\section*{Thermal runaway of a microbridge}

\subsection*{Problem}
A platinum microbridge in nitrogen is modelled as a uniform metal beam of length $L=200\,\mu\mathrm{m}$ and cross-section $A=2\,\mu\mathrm{m}^2$, carrying a constant current $I=JA$. The anchors and the gas share one temperature. The rise $T$ above it is taken as uniform over each cross-section. The resistivity is $r_0(1+bT)$, the thermal conductivity is $k$, and the gas removes the power $GT$ per unit length. Radiation and deformation are omitted.

Assume the constant model parameters $r_0=0.1\,\Omega\,\mu\mathrm{m}$, $b=0.004\,\mathrm{K}^{-1}$, $k=70\,\mathrm{W/(m\,K)}$ and $G=0.05\,\mathrm{W/(m\,K)}$; the results belong to this model.

Find (a) the current $I_c$ above which no steady state exists and (b) the midpoint rise at $I=10\,\mathrm{mA}$.

\subsection*{Solution}
Measure $x$ from the midpoint, and let $c>0$ be a constant heat capacity per unit volume. Conduction, side loss and Joule heating give
\begin{equation}
c\frac{\partial T}{\partial t}=k\frac{\partial^2T}{\partial x^2}-\frac{G}{A}T+r_0J^2(1+bT),\qquad T(\pm L/2,t)=0.
\label{eq:heat}
\end{equation}

\emph{Predict: which weight function vanishes at the anchors, is positive between them, and is proportional to its own second derivative?}

Take $w=\cos(\pi x/L)$ and define $M=\int Tw\,dx$, with integrals running over the beam. Multiply \eqref{eq:heat} by $w$ and integrate. Since $T$ and $w$ vanish at both ends, two integrations by parts give $\int T''w\,dx=-(\pi/L)^2M$. With $\int w\,dx=2L/\pi$,
\begin{equation}
c\frac{dM}{dt}=r_0b\,(J^2-J_c^2)M+\frac{2L}{\pi}r_0J^2,
\label{eq:mode}
\end{equation}
where
\begin{equation}
\boxed{J_c^2=\frac{k\pi^2/L^2+G/A}{r_0b}}.
\label{eq:critical}
\end{equation}

\emph{Predict: can the right side of \eqref{eq:mode} vanish when $J\ge J_c$?}

At $J=J_c$ it is a positive constant, so $M$ grows linearly. For $J>J_c$, setting it to zero would require
\begin{equation}
\int(1+bT)\,w\,dx=\frac{2L}{\pi}\,\frac{J_c^2}{J_c^2-J^2}<0,
\end{equation}
which demands a negative resistivity somewhere. Thus no steady state with positive resistivity exists for $J\ge J_c$. Above $J_c$, starting from $T=0$, $M$ grows exponentially: this is thermal runaway.

\emph{Predict: does every $J<J_c$ allow a steady state?}

Put $m^2=(G/A-r_0bJ^2)/k$. The steady equation $T''-m^2T=-r_0J^2/k$ with cold ends has the solution
\begin{equation}
T(x)=\frac{r_0J^2}{km^2}\left[1-\frac{\cosh mx}{\cosh(mL/2)}\right].
\label{eq:profile}
\end{equation}
This is non-negative for $m^2>0$ and tends to $r_0J^2(L^2/4-x^2)/(2k)$ as $m\to0$. For $m^2<0$, write $m=iq$:
\begin{equation}
T(x)=\frac{r_0J^2}{kq^2}\left[\frac{\cos qx}{\cos(qL/2)}-1\right].
\end{equation}
This stays finite and non-negative for $0<qL<\pi$ and diverges as $qL\to\pi$, that is, as $J\to J_c$. A steady state therefore exists for every $J<J_c$.

\paragraph{(a) Runaway current.}
\emph{Predict: which contributes more to \eqref{eq:critical}, the anchors or the gas?}

The anchor term is $kA\pi^2/L^2=0.0345\,\mathrm{W/(m\,K)}$, smaller than $G$, so the gas contributes more. Then
\begin{equation}
\begin{aligned}
I_c&=\sqrt{\frac{A\,(kA\pi^2/L^2+G)}{r_0b}}\\
&=\sqrt{\frac{(2\,\mu\mathrm{m}^2)\,(0.0845\,\mathrm{W\,m^{-1}K^{-1}})}{(0.1\,\Omega\,\mu\mathrm{m})\,(0.004\,\mathrm{K}^{-1})}}
=20.6\,\mathrm{mA},
\end{aligned}
\end{equation}
or $J_c=10.3\,\mathrm{mA}/\mu\mathrm{m}^2$.

\paragraph{(b) Midpoint rise.}
Here $J=5\,\mathrm{mA}/\mu\mathrm{m}^2$ and $m^2>0$, with $mL/2=1.46$ and $r_0J^2/(km^2)=167\,\mathrm{K}$. Equation \eqref{eq:profile} gives
\begin{equation}
T(0)=167\,\mathrm{K}\times\left[1-\frac{1}{\cosh(1.46)}\right]=93.5\,\mathrm{K}.
\end{equation}

The plot below shows the model's steady midpoint rise against the current for the same beam and gas, together with the rise for a constant resistivity ($b=0$), which grows only as $I^2$. The curves agree at small currents, but the feedback through the resistivity drives them apart. The rise passes smoothly through $m^2=0$ at 15.8 mA, where the hyperbolic profile turns into the trigonometric one, and diverges only as $I$ approaches $I_c=20.6\,\mathrm{mA}$.

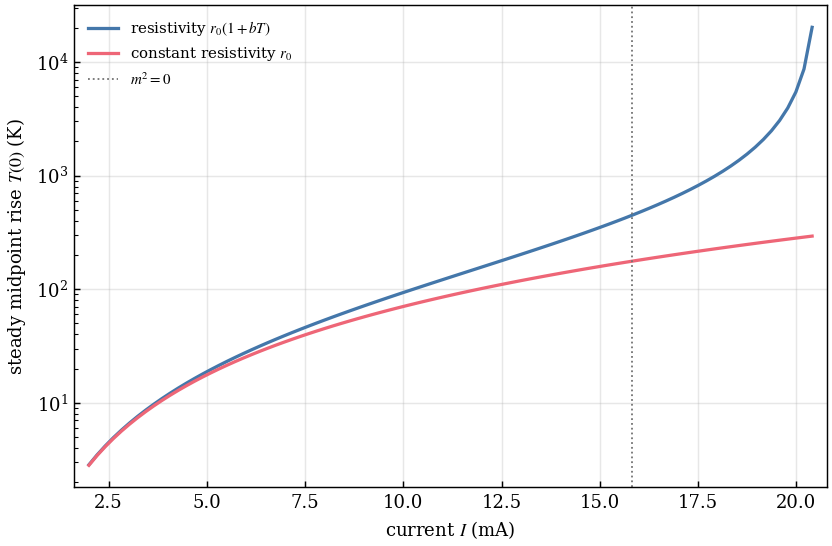

